\section*{Why is the sieving curve of a membrane with lognormal pores shifted by $4s^2$?}

\subsection*{Question}

I want to predict what fraction of polystyrene spheres of diameter $d$, suspended in water, gets through a track-etched membrane. I describe the pores as parallel circular channels whose diameters are lognormally distributed, with median $d_g$ and logarithmic width $s$. A sphere passes if its pore is wider than the sphere and is stopped otherwise. I therefore expected the penetration to equal the fraction of pores wider than the sphere,
\begin{equation}
F(d)=\frac12\,\mathrm{erfc}\!\left[\frac{\ln(d/d_g)}{\sqrt2\,s}\right].
\label{eq:count}
\end{equation}
The formula I have been given has $\ln(d/d_g)-4s^2$ in place of $\ln(d/d_g)$. Where does the extra term come from, what has to be assumed to get it, and how much does it change the answer?

\subsection*{Answer}

Your $F(d)$ counts pores, whereas the penetration counts spheres, and the spheres are carried by the water. Each pore must therefore be weighted by the flow through it. That flow is proportional to the fourth power of the pore diameter, and weighting a lognormal distribution by a fourth power moves the mean of the logarithm up by $4s^2$. The steps follow.

\subsubsection*{Premises and conventions}

Write $D$ for a pore diameter and $d$ for the sphere diameter. All logarithms are natural.

\begin{enumerate}
\item \textbf{Geometry.} The membrane has $N$ straight, parallel, non-overlapping pores of circular cross-section, all of length $L$. The number $N$ is large, and sums over pores are replaced by integrals over the size distribution.

\item \textbf{Size distribution.} Counted by number, $\ln(D/d_g)$ is normally distributed with mean zero and standard deviation $s>0$. The fraction of pores with diameters between $D$ and $D+\mathrm{d}D$ is $f(D)\,\mathrm{d}D$, where
\begin{equation}
f(D)=\frac{1}{\sqrt{2\pi}\,sD}\exp\!\left[-\frac{\ln^2(D/d_g)}{2s^2}\right].
\label{eq:pdf}
\end{equation}
Thus $d_g$ is the number median, and the geometric standard deviation is $e^{s}$.

\item \textbf{Flow.} The liquid is incompressible and Newtonian, with viscosity $\eta$, and does not slip at the wall. The flow is steady, laminar, axisymmetric and fully developed along the whole of each pore. The same pressure difference $\Delta p$ drives it in every pore; entrance losses, exit losses and gravity are left out.

\item \textbf{Suspension.} The spheres are rigid and so dilute that they do not alter the flow. Their number concentration has the same value $c_0$ in front of every pore. The membrane is in its clean state: retained spheres neither block pores nor raise the concentration in front of them.

\item \textbf{Pure sieving.} A pore with $D>d$ delivers liquid containing spheres at the concentration $c_0$. A pore with $D\le d$ delivers liquid without spheres. There is no other means of retention.
\end{enumerate}

The penetration is defined as $P=c_p/c_0$, where $c_p$ is the concentration in the mixed filtrate from all pores. The complementary error function is
\begin{equation}
\mathrm{erfc}(a)=\frac{2}{\sqrt\pi}\int_a^\infty e^{-t^2}\,\mathrm{d}t ,
\label{eq:erfc}
\end{equation}
which decreases strictly from $2$ at $a\to-\infty$, through $1$ at $a=0$, to $0$ at $a\to+\infty$.

\subsubsection*{Step 1: the flow through one pore}

By premise 3 the velocity points along the pore axis and is a function $u(r)$ of the distance $r$ from that axis. The inertial terms of the Navier--Stokes equation then vanish. Its radial component makes the pressure uniform over each cross-section. Its axial component equates the pressure gradient, which is independent of $r$, to a viscous term that is independent of the position along the pore. Both are therefore constant, and
\begin{equation}
\frac{\eta}{r}\frac{\mathrm{d}}{\mathrm{d}r}\!\left(r\frac{\mathrm{d}u}{\mathrm{d}r}\right)=-\frac{\Delta p}{L}.
\end{equation}
Two integrations give $u=-\Delta p\,r^2/(4\eta L)+A\ln(2r/D)+B$. A finite velocity on the axis requires $A=0$, and the no-slip condition $u(D/2)=0$ fixes $B$:
\begin{equation}
u(r)=\frac{\Delta p}{4\eta L}\left(\frac{D^2}{4}-r^2\right).
\end{equation}
Integration over the cross-section gives the volume flow rate, which is the Hagen--Poiseuille law:
\begin{equation}
q(D)=\int_0^{D/2}2\pi r\,u(r)\,\mathrm{d}r
=\frac{\pi\Delta p}{2\eta L}\left(\frac{D^4}{32}-\frac{D^4}{64}\right)
=\frac{\pi\Delta p}{128\,\eta L}\,D^4 .
\label{eq:q}
\end{equation}
Two powers of $D$ come from the area of the pore and two from the mean velocity in it.

\subsubsection*{Step 2: balances for liquid and spheres}

The pores are in parallel, so their flows add. By premise 4 every pore carries liquid, including those too narrow for the spheres. The total flow rate is
\begin{equation}
Q=N\int_0^\infty q(D)\,f(D)\,\mathrm{d}D .
\label{eq:Q}
\end{equation}
By premise 5 a pore with $D>d$ delivers $c_0\,q(D)$ spheres per unit time, and the other pores deliver none. The filtrate thus receives spheres at the rate
\begin{equation}
c_p\,Q=N c_0\int_d^\infty q(D)\,f(D)\,\mathrm{d}D .
\label{eq:rate}
\end{equation}
Divide Eq.~\eqref{eq:rate} by $c_0Q$ and insert Eqs.~\eqref{eq:q} and \eqref{eq:Q}. The factor $N\pi\Delta p/(128\,\eta L)$ is common to numerator and denominator and cancels, leaving
\begin{equation}
P(d)=\frac{M_4(d)}{M_4(0)},
\qquad
M_k(d)\equiv\int_d^\infty D^k f(D)\,\mathrm{d}D .
\label{eq:ratio}
\end{equation}
The penetration is the fraction of the total flow that goes through pores wider than the sphere.

\subsubsection*{Step 3: the truncated moments}

Keeping the exponent $k$ general will give your formula and the flow-weighted one together. Substitute $x=\ln(D/d_g)$, so that $D^k=d_g^k e^{kx}$ and $\mathrm{d}D/D=\mathrm{d}x$. With Eq.~\eqref{eq:pdf},
\begin{equation}
M_k(d)=\frac{d_g^k}{\sqrt{2\pi}\,s}\int_{\ln(d/d_g)}^\infty
\exp\!\left(kx-\frac{x^2}{2s^2}\right)\mathrm{d}x .
\end{equation}
Complete the square in the exponent:
\begin{equation}
kx-\frac{x^2}{2s^2}
=-\frac{x^2-2ks^2x}{2s^2}
=\frac{k^2s^2}{2}-\frac{(x-ks^2)^2}{2s^2}.
\label{eq:square}
\end{equation}
The first term on the right is a constant and comes out of the integral. The second describes a Gaussian of the original width whose centre has moved from $0$ to $ks^2$. Now put $t=(x-ks^2)/(\sqrt2\,s)$, so that $\mathrm{d}x=\sqrt2\,s\,\mathrm{d}t$:
\begin{equation}
M_k(d)=\frac{d_g^k\,e^{k^2s^2/2}}{\sqrt\pi}\int_{t_k}^\infty e^{-t^2}\,\mathrm{d}t ,
\qquad
t_k=\frac{\ln(d/d_g)-ks^2}{\sqrt2\,s}.
\end{equation}
The remaining integral is the one in Eq.~\eqref{eq:erfc}. As $d\to0$, the lower limit $t_k$ tends to $-\infty$ and $\mathrm{erfc}(t_k)$ tends to $2$. Hence
\begin{equation}
M_k(d)=\frac12\,d_g^k\,e^{k^2s^2/2}\,\mathrm{erfc}(t_k),
\qquad
M_k(0)=d_g^k\,e^{k^2s^2/2}.
\label{eq:moments}
\end{equation}

\subsubsection*{Step 4: the result}

For $k=0$, Eq.~\eqref{eq:moments} gives $M_0(0)=1$, which confirms that $f$ is normalised, and $M_0(d)=F(d)$, which is your Eq.~\eqref{eq:count}. For $k=4$, the factor $d_g^4e^{8s^2}$ cancels in Eq.~\eqref{eq:ratio}, and under premises 1 to 5 the penetration is
\begin{equation}
\boxed{\;P(d)=\frac12\,\mathrm{erfc}\!\left[\frac{\ln(d/d_g)-4s^2}{\sqrt2\,s}\right]\;}
\label{eq:result}
\end{equation}
The $4$ in $4s^2$ is the exponent of the Hagen--Poiseuille law. The pressure difference, viscosity, pore length and number of pores have dropped out of $P$, but they remain in the flow. With $n$ pores per unit area, Eqs.~\eqref{eq:q}, \eqref{eq:Q} and \eqref{eq:moments} give the volume flow per unit membrane area as
\begin{equation}
J=\frac{n\pi\Delta p\,d_g^4}{128\,\eta L}\,e^{8s^2}.
\label{eq:flux}
\end{equation}
This is $e^{8s^2}$ times the value for the same number of identical pores of diameter $d_g$.

\subsubsection*{Step 5: consequences}

\textbf{The curve is shifted and keeps its shape.} The argument of the error function in Eq.~\eqref{eq:result} vanishes, and half of the spheres pass, at the diameter
\begin{equation}
d_{50}=d_g\,e^{4s^2}.
\label{eq:d50}
\end{equation}
Since $\ln(d/d_g)-4s^2=\ln(d/d_{50})$, comparison with Eq.~\eqref{eq:count} shows that
\begin{equation}
P(d)=F\!\left(d\,e^{-4s^2}\right).
\label{eq:shift}
\end{equation}
On a logarithmic diameter axis, $P$ is your curve moved towards larger spheres by $4s^2$. Because $F$ decreases strictly, $P(d)>F(d)$ for every $d>0$: counting pores underestimates the penetration. In particular, $P(d_g)=\tfrac12\,\mathrm{erfc}(-2\sqrt2\,s)$ exceeds $1/2$.

\textbf{Identical pores give a step.} As $s\to0$, the argument in Eq.~\eqref{eq:result} tends to $-\infty$ for $d<d_g$ and to $+\infty$ for $d>d_g$. The penetration tends to $1$ and $0$ respectively, as premise 5 demands when all pores have the diameter $d_g$.

\textbf{A prescribed penetration fixes a sphere diameter.} For a target $P_*$ between $0$ and $1$, define $z_*$ by $\tfrac12\,\mathrm{erfc}(z_*/\sqrt2)=P_*$. The solution is unique because erfc is strictly monotonic. Equation~\eqref{eq:result} then requires $\ln(d_*/d_g)-4s^2=s z_*$, so
\begin{equation}
d_*=d_g\exp\!\left(4s^2+s z_*\right).
\label{eq:rating}
\end{equation}
Spheres larger than $d_*$ have a penetration below $P_*$. Counting pores would give $d_g\,e^{s z_*}$, which is too small by the factor $e^{4s^2}$ whatever the target.

\subsubsection*{Numerical illustration}

Take polystyrene spheres in water and a model track-etched membrane that obeys premises 1 to 5. Assume a median pore diameter of 100 nm, a logarithmic width $s$ of 0.2, a pore length of 10 $\mu$m, a density of 4 pores per $\mu$m$^2$ and a viscosity of 0.001 Pa\,s. These are assumed parameters, and the results belong to this model. Apply a pressure difference of 50 kPa.

Equation~\eqref{eq:flux} gives a flow per unit area of 67.6 $\mu$m/s, which is 1.38 times the value for identical pores of the median diameter. The logarithmic shift $4s^2$ is 0.16, so Eq.~\eqref{eq:d50} puts the half-penetration diameter at 117 nm. Equations~\eqref{eq:count} and \eqref{eq:result} give the following values for five sphere sizes.

\begin{center}
\begin{tabular}{cccc}
\hline
$d$ (nm) & wider pores $F$ (\%) & penetration $P$ (\%) & $P/F$ \\
\hline
80 & 86.8 & 97.2 & 1.12 \\
100 & 50 & 78.8 & 1.58 \\
120 & 18.1 & 45.6 & 2.52 \\
150 & 2.13 & 11.0 & 5.15 \\
200 & 0.0264 & 0.384 & 14.5 \\
\hline
\end{tabular}
\end{center}

The ratio $P/F$ grows from each row to the next. For spheres of 150 nm, the wider pores make up 2.13\% of all pores, but they carry 11.0\% of the water, and the filtrate has that percentage of the feed concentration.

The plot below shows the penetration $P$ and the fraction $F$ of wider pores against the sphere diameter on a logarithmic axis, for a median pore diameter of 100 nm and a width $s$ of 0.2. The two curves have the same shape, but $F$ passes through one half at $d_g$ and $P$ only at $d_{50}$, which is 117 nm. At every height, $P$ lies to the right of $F$ by the same shift $4s^2$ in $\ln d$, a factor of 1.17 in diameter.

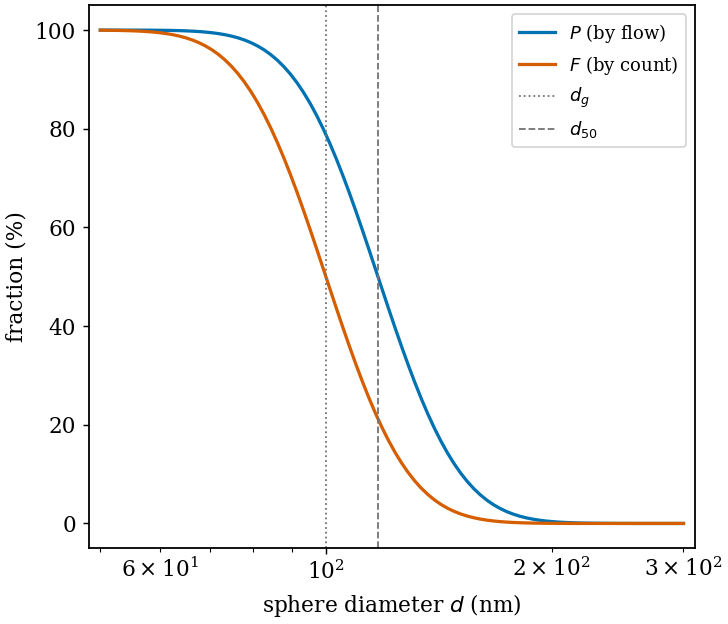

For a target penetration of 0.1\%, the value of $z_*$ is 3.09, and Eq.~\eqref{eq:rating} gives a sphere diameter of 218 nm. Counting pores would give 186 nm. By Eq.~\eqref{eq:result}, spheres of that smaller size have a penetration of 1.10\%, which is 11.0 times the target.